\section*{Static atoms in the diamond structure factor: the 422 reflection of germanium}

\subsection*{Result and conventions}

\begin{itemize}
\item Cubic cell of edge $a$, indices $hkl$, scattering vector $\mathbf G=(2\pi/a)(h,k,l)$, phase convention $e^{i\mathbf G\cdot\mathbf r}$.
\item Kinematic scattering. All atoms are alike and spherical, with form factor $f$ taken at $|\mathbf G|$.
\item Eight sites: the four face-centred translations, each carrying atoms at $(0,0,0)$ and $(a/4)(1,1,1)$.
\end{itemize}

With atoms at rest on these sites,
\begin{equation}
F_0=f\left[1+e^{i\pi(h+k)}+e^{i\pi(h+l)}+e^{i\pi(k+l)}\right]\left[1+e^{i\pi(h+k+l)/2}\right].
\label{eq:static}
\end{equation}
The first bracket is 4 for unmixed indices and 0 for mixed ones. The squared modulus of the second is $2+2\cos[\pi(h+k+l)/2]$. Hence, for real $f$,
\begin{equation}
|F_0|^2=
\begin{cases}
64f^2 & \text{all even, } h+k+l=4n,\\
32f^2 & \text{all odd},\\
0 & \text{all even, } h+k+l=4n+2,\\
0 & \text{mixed}.
\end{cases}
\end{equation}
For 422 the sum of indices is 8, so $F_0=8f$ and $|F_0|^2=64f^2$. For complex $f$, replace $f^2$ by $|f|^2$.

\subsection*{Where the assumption enters}

Equation \eqref{eq:static} puts each atom exactly at its site $\mathbf r_j$. Drop this: let the atom sit at $\mathbf r_j+\mathbf u_j$, with thermal mean $\langle\mathbf u_j\rangle=0$. The electron cloud follows its nucleus rigidly. The Bragg amplitude is the Fourier component of the thermally averaged density,
\begin{equation}
F_T=f\sum_{j=1}^{8}e^{i\mathbf G\cdot\mathbf r_j}\left\langle e^{i\mathbf G\cdot\mathbf u_j}\right\rangle .
\end{equation}
The static result sets every average equal to 1.

\subsection*{First correction}

Expand the average:
\begin{equation}
\left\langle e^{i\mathbf G\cdot\mathbf u}\right\rangle
=1-\tfrac12\left\langle(\mathbf G\cdot\mathbf u)^2\right\rangle
-\tfrac{i}{6}\left\langle(\mathbf G\cdot\mathbf u)^3\right\rangle+\dots
\end{equation}

Symmetry fixes the quadratic term.
\begin{itemize}
\item Twofold rotations about the cube axes through a site reverse two components of $\mathbf u$. So $\langle u_xu_y\rangle=\langle u_yu_z\rangle=\langle u_zu_x\rangle=0$.
\item The threefold rotation about $[111]$ permutes the components. So $\langle u_x^2\rangle=\langle u_y^2\rangle=\langle u_z^2\rangle\equiv U$.
\item Inversion about a bond midpoint exchanges the two sublattices. So $U$ is the same on both.
\end{itemize}
Therefore $\langle(\mathbf G\cdot\mathbf u)^2\rangle=G^2U$ at all eight sites, and to first order in $U$
\begin{equation}
|F_T|^2=|F_0|^2(1-\delta),\qquad
\delta=G^2U=\frac{4\pi^2(h^2+k^2+l^2)}{a^2}\,U .
\label{eq:first}
\end{equation}

The cubic term has opposite signs on the two sublattices, again by inversion. For 422 the sublattices scatter in phase, so it cancels from $F_T$.

In a harmonic crystal $\mathbf G\cdot\mathbf u$ is a sum of independent oscillator coordinates, each with a Gaussian thermal distribution. Its own distribution is then Gaussian with variance $G^2U$, and the series sums to
\begin{equation}
\left\langle e^{i\mathbf G\cdot\mathbf u}\right\rangle=e^{-G^2U/2},
\qquad |F_T|^2=|F_0|^2e^{-\delta}.
\label{eq:dw}
\end{equation}
The factor is common to all sites. Harmonic motion thus weakens the allowed reflections and leaves the zeros at zero.

\subsection*{Mean square displacement}

Take $N$ atoms of mass $m$ and $3N$ harmonic modes of frequency $\omega_s$. With normalised mode vectors, the mean of $\langle u^2\rangle$ over all atoms and axes is
\begin{equation}
U=\frac{1}{3N}\sum_s\frac{\hbar}{2m\omega_s}\coth\frac{\hbar\omega_s}{2k_BT}.
\end{equation}
By the symmetries above this mean is the value at each atom and along each axis.

Debye model: the $3N$ modes have density $9N\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta/\hbar$. Write $\coth(x/2)=1+2/(e^x-1)$ and integrate:
\begin{equation}
U=\frac{3\hbar^2}{mk_B\Theta}\left[\frac14+\left(\frac{T}{\Theta}\right)^2\int_0^{\Theta/T}\frac{x\,dx}{e^x-1}\right].
\label{eq:debye}
\end{equation}
The term $1/4$ is the zero-point part.

For a hand check, use $x/(e^x-1)=1-x/2+x^2/12-\dots$. The zero-point part cancels against the second term of the series:
\begin{equation}
U\simeq\frac{3\hbar^2T}{mk_B\Theta^2}\left[1+\frac{1}{36}\left(\frac{\Theta}{T}\right)^2\right].
\end{equation}
The prefactor is the classical value.

\subsection*{Size for 422 with Cu K$\alpha$}

Inputs:
\begin{itemize}
\item $T=300$ K and $m=72.63$ amu.
\item $\Theta=373$ K for germanium (compiled value, R{\aa}sander 2015, temperature not stated), used as the cutoff for all $3N$ modes.
\item Assumed cell edge $a=0.566$ nm and assumed wavelength $\lambda=0.154$ nm for the Cu K$\alpha$ line.
\end{itemize}
The numbers below belong to this model crystal.

Bragg's law gives
\begin{equation}
\sin\theta=\frac{\lambda\sqrt{24}}{2a}=0.666,\qquad \theta=41.8^\circ .
\end{equation}
The reflection is within reach, since $\sin\theta<1$. The scattering vector has length $G=4\pi\sin\theta/\lambda=54.4$ nm$^{-1}$. At fixed indices and fixed $a$ the wavelength cancels from $G$, and so from $\delta$.

Equation \eqref{eq:debye} gives a root mean square displacement per axis of $\sqrt U=0.00671$ nm. Then
\begin{equation}
\delta=G^2U=0.133,\qquad e^{-\delta}=0.875.
\end{equation}

\begin{itemize}
\item First correction: $|F|^2$ falls by $13.3$\,\% from $64f^2$.
\item Full harmonic factor: it falls by $12.5$\,\%, to $56.0\,f^2$.
\item Difference between the two: $e^{-\delta}-(1-\delta)=0.00849$. By Taylor's theorem it lies between 0 and $\delta^2/2=0.00887$.
\item Classical value of $\delta$: $0.128$. Zero-point value, at $T=0$ with the same $a$: $0.0397$. Cooling therefore reduces the correction without removing it.

The Debye-model $\delta$ for 422 is compared with its classical and zero-point values as the temperature varies, with $a=0.566$ nm, $\Theta=373$ K and $m=72.63$ amu held fixed. On cooling, the classical line heads towards zero, while the Debye curve levels off at the zero-point value. On heating, the Debye curve approaches the classical line from above.

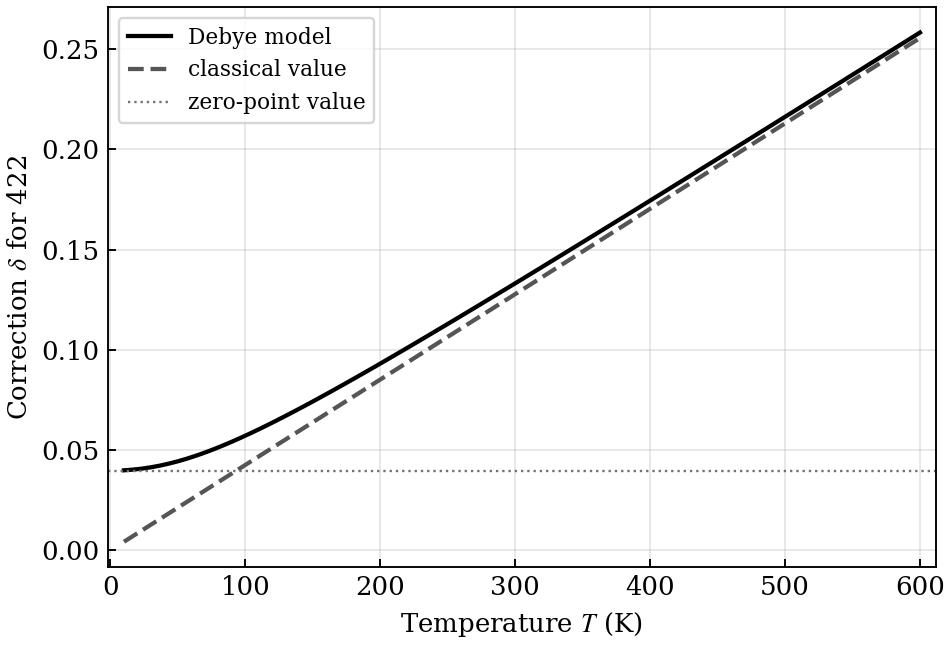

\end{itemize}

Equation \eqref{eq:first} makes $\delta$ proportional to $h^2+k^2+l^2$. In the same model, with $f$ taken at the $G$ of each reflection:

\begin{center}
\begin{tabular}{cccc}
\hline
$hkl$ & $|F_0|^2/f^2$ & $\delta$ & $|F_T|^2/f^2$ \\
\hline
111 & 32 & 0.0166 & 31.5 \\
220 & 64 & 0.0444 & 61.2 \\
222 & 0 & 0.0666 & 0 \\
422 & 64 & 0.133 & 56.0 \\
\hline
\end{tabular}
\end{center}

\subsection*{Consequence for a form factor read from 422}

Suppose $|F_T|^2$ is known on an absolute scale and is read with the static formula. The inferred form factor is
\begin{equation}
f_{\text{static}}=\sqrt{\frac{|F_T|^2}{64}}=f\,e^{-\delta/2}.
\end{equation}
In the model it is too small by $6.44$\,\%. Multiplication by $e^{\delta/2}=1.07$ restores $f$.